Dear Clara,

Your cavity photon carries a record of the defect spin in its polarisation. If the modal rule stated below decides which properties the spin has, a slight imperfection of that record can turn "up or down" into "left or right". Here is the question I would like you to try before you read the calculations: when one condition of the experiment is changed, which way does the set of possible spin properties turn, and how far?

## The model and the rule

Take a model spin-1/2 defect in a semiconductor microcavity, which has emitted one photon. The joint state is pure:

$$|\Psi\rangle=c_1|a_1\rangle|{\uparrow}\rangle+c_2|a_2\rangle|{\downarrow}\rangle .$$

The spin states are orthonormal and serve as the pointer. The polarisation states are normalised but need not be orthogonal, and their overlap is $\varepsilon=\langle a_1|a_2\rangle$. I write $p_1=|c_1|^2$, $p_2=|c_2|^2$ and $\delta=p_1-p_2$. The cross terms in $\langle\Psi|\Psi\rangle$ contain $\langle{\uparrow}|{\downarrow}\rangle=0$, so normalisation means $p_1+p_2=1$ for every $\varepsilon$.

The premise about properties is the spectral modal rule. Let $\rho$ be the reduced state of the spin. If its two eigenvalues differ, the spin has one of the two properties represented by the eigenprojectors of $\rho$, each with a probability equal to its eigenvalue. If the eigenvalues coincide, the rule selects no basis. The eigenvectors of $\rho$ are also the spin vectors in the Schmidt decomposition of $|\Psi\rangle$.

For numbers I use an assumed weight $p_1=$ 0.52 and an assumed overlap of modulus $|\varepsilon|=$ 0.03. At the start $c_1$, $c_2$ and $\varepsilon$ are real and positive. All numerical results belong to this model.

## Six changes to predict

1. The overlap is halved at fixed weights.
2. The weights are made equal at fixed overlap.
3. The two weights are exchanged.
4. A lossless waveplate acts on the emitted photon.
5. With equal weights, the phase of the overlap is advanced by 90° at fixed modulus.
6. A second photon is emitted with the same pair of polarisation states.

Changes 1, 2, 3, 4 and 6 each begin from the starting values. Change 5 begins from equal weights.

## The result that answers them

Tracing out the photon replaces $|a_1\rangle\langle a_2|$ by $\langle a_2|a_1\rangle=\varepsilon^*$. In the order up, down this gives

$$\rho=\begin{pmatrix}p_1 & c_1c_2^*\varepsilon^*\\ c_1^*c_2\,\varepsilon & p_2\end{pmatrix}.$$

Define $\kappa=2|c_1c_2\varepsilon|$ and $\chi=\arg(c_1^*c_2\varepsilon)$. Because $4p_1p_2=(p_1+p_2)^2-(p_1-p_2)^2=1-\delta^2$, we also have $\kappa=|\varepsilon|\sqrt{1-\delta^2}$. With the convention $\sigma_z|{\uparrow}\rangle=|{\uparrow}\rangle$, the reduced state becomes

$$\rho=\tfrac12\left(1+\mathbf r\cdot\boldsymbol\sigma\right),\qquad \mathbf r=(\kappa\cos\chi,\ \kappa\sin\chi,\ \delta).$$

Its eigenvalues are $\lambda_\pm=(1\pm r)/2$ with $r=\sqrt{\delta^2+\kappa^2}$. For $r>0$ the eigenvectors are

$$|v_+\rangle=\cos\vartheta\,|{\uparrow}\rangle+e^{i\chi}\sin\vartheta\,|{\downarrow}\rangle,$$

$$|v_-\rangle=-e^{-i\chi}\sin\vartheta\,|{\uparrow}\rangle+\cos\vartheta\,|{\downarrow}\rangle,$$

where $\cos2\vartheta=\delta/r$, $\sin2\vartheta=\kappa/r$ and $0\le\vartheta\le90^\circ$. I call $|v_+\rangle$ the dominant vector, since it has the larger eigenvalue.

The angle $\vartheta$ is measured in Hilbert space; on the Bloch sphere it appears doubled. The rotation $\theta$ of the basis is the angle between an eigenvector and the nearer pointer state, so it is the smaller of $\vartheta$ and $90^\circ-\vartheta$. Therefore

$$\tan2\theta=\frac{\kappa}{|\delta|}=\frac{2|c_1c_2\varepsilon|}{\bigl||c_1|^2-|c_2|^2\bigr|}.$$

At equal weights and nonzero overlap, $\delta=0$ and $\kappa=|\varepsilon|>0$, which gives $\theta=45^\circ$. At equal weights and zero overlap, $\mathbf r=0$ and the eigenvalues coincide, so there is no selected basis whose angle could be quoted.

This gives you a picture for the reasoning. The arrow $\mathbf r$ has a component $\delta$ along the pointer axis, supplied by the imbalance of the weights, and a transverse component $\kappa$, supplied by the overlap. The properties follow the direction of the arrow. Its length sets the difference of their probabilities.

At the starting values $\delta=$ 0.0400 and $\kappa=$ 0.0300. The basis is rotated by $\theta=$ 18.4°, and the dominant property has probability 0.525.

## Change 1: half the overlap

**Reasoning.** The weights are untouched, so the component along the axis stays. The transverse component is halved. The arrow moves towards the pointer axis, and $\theta$ falls. It does not fall to half its value: $\theta$ is half an arctangent, and the slope of the arctangent, $1/(1+x^2)$, decreases for positive $x$. Half the argument therefore leaves more than half the angle.

**Calculation.** The ratio $\kappa/\delta$ goes from 0.749 to 0.375. The rotation goes from 18.4° to 10.3°, a decrease of 8.15°. A better record brings the properties closer to up and down when the weights are kept at these unequal values.

## Change 2: equal weights

**Reasoning.** Now the component along the axis disappears while the transverse one survives. The arrow lies in the equatorial plane of the Bloch sphere, however short it is. The rotation rises to 45°. Halving the overlap as well would shorten the arrow without turning it, so the response found in change 1 is zero here.

**Calculation.** The eigenvectors become $(|{\uparrow}\rangle\pm|{\downarrow}\rangle)/\sqrt2$, with probabilities $(1\pm|\varepsilon|)/2$, that is 0.515 and 0.485. The weight $p_1$ has moved by 0.0200, and the basis has turned by 26.6°.

The sensitivity to the weights follows by differentiating $\vartheta$ at fixed $|\varepsilon|$:

$$\frac{d\vartheta}{d\delta}=-\frac{|\varepsilon|}{2\sqrt{1-\delta^2}\,\left[\delta^2+|\varepsilon|^2(1-\delta^2)\right]}.$$

At $\delta=0$ this is $-1/(2|\varepsilon|)$. Since $\delta=2p_1-1$, the slope with respect to the weight is $d\vartheta/dp_1=-1/|\varepsilon|$ there, in radians. An assumed increase of $p_1$ by 0.001 from balance lowers $\vartheta$, to first order, by 1.91°. With half the overlap, the same increase gives 3.82° to first order. At balance, then, a better record leaves the angle at 45° but makes it more sensitive to the weights.

## Change 3: exchanged weights

**Reasoning.** The formula for $\tan2\theta$ contains the modulus of $\delta$, which suggests that nothing happens. The size of the rotation does stay the same. Its sense does not: the arrow is reflected in the equatorial plane, so its component along the axis changes sign and its transverse component remains. The eigenvector nearest to up used to be the dominant one and leaned towards $+|{\downarrow}\rangle$. After the exchange it is the other one, and orthogonality to the new dominant vector makes it lean towards $-|{\downarrow}\rangle$.

**Calculation.** The new dominant angle is $\vartheta'=90^\circ-\theta$. Inserting it into $|v_-\rangle$ with $\chi=0$ gives, up to an overall sign, the vector nearest to up:

$$\cos\theta\,|{\uparrow}\rangle-\sin\theta\,|{\downarrow}\rangle .$$

Its signed rotation changes from $+$18.4° to $-$18.4°, a turn of 36.8°. Its probability falls from 0.525 to 0.475. If you follow the dominant vector instead, it turns by $90^\circ-2\theta=$ 53.2° towards down.

Both descriptions refer to the same pair of properties. If the weights are exchanged continuously at fixed nonzero overlap, the dominant vector passes smoothly through 45°. What changes abruptly at that point is the label "nearest to up", which passes from one eigenvector to the other.

## Change 4: a waveplate for the photon

**Reasoning.** The polarisation states turn, and one might expect the spin properties to turn with them. But a lossless waveplate acts as a unitary operator $U$ on the photon alone. It turns both polarisation states together and preserves their inner product. The spin's arrow depends on the photon only through that inner product, so the predicted response is zero.

**Calculation.** The new overlap is

$$\langle Ua_1|Ua_2\rangle=\langle a_1|U^\dagger U|a_2\rangle=\varepsilon .$$

Every entry of $\rho$ is unchanged, and $\theta$ stays at 18.4° for every orientation and retardance of the plate. The Schmidt vectors of the photon are mapped by $U$; those of the spin remain where they were.

## Change 5: a new phase at equal weights

**Reasoning.** Here the rotation $\theta$ is 45° before and after, so the tangent formula registers nothing. The arrow nevertheless moves. Its azimuth is $\chi$, and advancing the phase of $\varepsilon$ by 90° advances $\chi$ by 90°. The arrow swings within the equatorial plane from the $x$ axis to the $y$ axis. The two properties change from those of $\sigma_x$ to those of $\sigma_y$, while their probabilities stay the same because the length of the arrow does.

**Calculation.** Choose orthonormal polarisations $|H\rangle$ and $|V\rangle$ with

$$|a_1\rangle=|H\rangle,\qquad |a_2\rangle=\varepsilon|H\rangle+\sqrt{1-|\varepsilon|^2}\,|V\rangle .$$

Change $\varepsilon=|\varepsilon|$ into $i|\varepsilon|$ and leave the $V$ amplitude alone. The old and new joint states then satisfy

$$\langle\Psi|\Psi'\rangle=\tfrac12+\tfrac12\left(1-|\varepsilon|^2+i|\varepsilon|^2\right)=1-\tfrac12(1-i)|\varepsilon|^2 .$$

Their fidelity is

$$F=|\langle\Psi|\Psi'\rangle|^2=1-|\varepsilon|^2+\tfrac12|\varepsilon|^4 ,$$

so $1-F=$ 9.00 × 10⁻⁴. The old dominant vector is $(|{\uparrow}\rangle+|{\downarrow}\rangle)/\sqrt2$ and the new one is $(|{\uparrow}\rangle+i|{\downarrow}\rangle)/\sqrt2$. Their squared overlap is

$$|\langle v_+|v_+'\rangle|^2=\left|\frac{1+i}{2}\right|^2=\frac12 .$$

Each new property vector thus has equal squared overlaps with both old ones.

This is the instability in its plainest form. Let $|\varepsilon|$ tend to zero. The fidelity of the two joint states tends to 1, while the squared overlap of their dominant property vectors remains 1/2. No choice of basis at $\varepsilon=0$ and $\delta=0$ can therefore make the assignment of properties continuous there.

## Change 6: a second photon

**Reasoning.** If each branch contains two photons in the same polarisation state, the records are $|a_1\rangle|a_1\rangle$ and $|a_2\rangle|a_2\rangle$. Inner products of product states multiply, so $\varepsilon$ is replaced by $\varepsilon^2$. At the starting weights the transverse component shrinks and the basis turns back towards up and down. At equal weights the rotation remains 45°, because $\varepsilon^2$ is still nonzero. The second record narrows the range of weights with a large rotation, but it does not remove that range.

**Calculation.** The ratio $\kappa/\delta$ is multiplied by $|\varepsilon|$, and the rotation falls from 18.4° to 0.644°. To measure the range, ask when the rotation is at least half its maximum, which means $2\theta\ge45^\circ$, or $\kappa\ge|\delta|$. For a total overlap of modulus $s$ the boundary obeys $\delta^2=s^2(1-\delta^2)$, so the condition is

$$|\delta|\le w(s)=\frac{s}{\sqrt{1+s^2}} .$$

Since $p_1=(1+\delta)/2$, the full width of this range in $p_1$ is also $w$. It is 0.0300 for one photon, where $s=|\varepsilon|$, and 9.00 × 10⁻⁴ for two, where $s=|\varepsilon|^2$. The slope at balance, $|d\vartheta/dp_1|=1/s$, grows by the factor $1/|\varepsilon|=$ 33.3.

## The predictions side by side

| Change | $\theta$ before | $\theta$ after | Response of the properties |
|---|---|---|---|
| 1. Half the overlap | 18.4° | 10.3° | turn towards up and down |
| 2. Equal weights | 18.4° | 45° | turn away from up and down |
| 3. Exchanged weights | 18.4° | 18.4° | sense of rotation reversed |
| 4. Waveplate | 18.4° | 18.4° | none |
| 5. Phase at balance | 45° | 45° | from $\sigma_x$ to $\sigma_y$ |
| 6. Second photon | 18.4° | 0.644° | turn towards up and down |

For your settings, one consequence combines changes 3 and 6. Suppose you aim at equal weights, and $p_1$ may lie anywhere within 0.0200 of 1/2. The ends of that interval are the starting weights and the exchanged ones. With one photon, the dominant vector can then lie anywhere within a range of 53.2°. With two photons the range is 88.7°. The better record widens it: with the weights known only this well, the modal rule leaves the direction of the dominant property less determined after the second photon than before it.

The weight $p_1$ runs over this interval in the plot, which shows the angle $\vartheta$ of the dominant vector from up, with the overlap per photon fixed at $|\varepsilon|=$ 0.03. With one photon the vector turns gradually across the whole interval. With two it stays close to down or up except near equal weights, where it swings steeply from one to the other, and its total turn is larger.

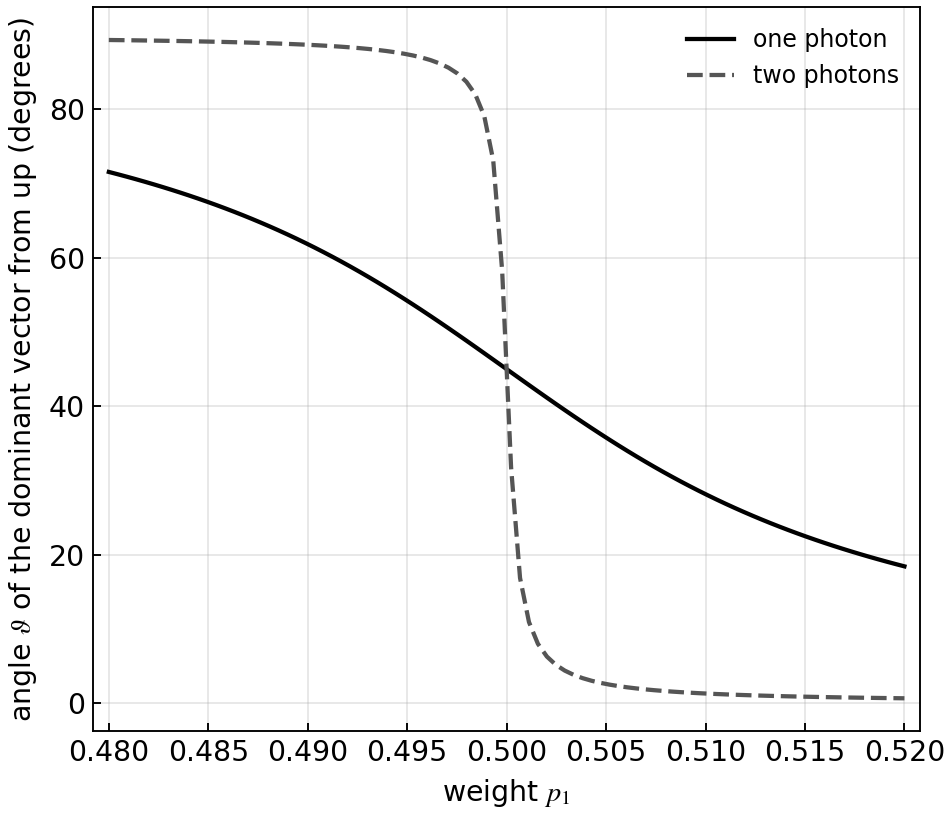

Yours,
Martin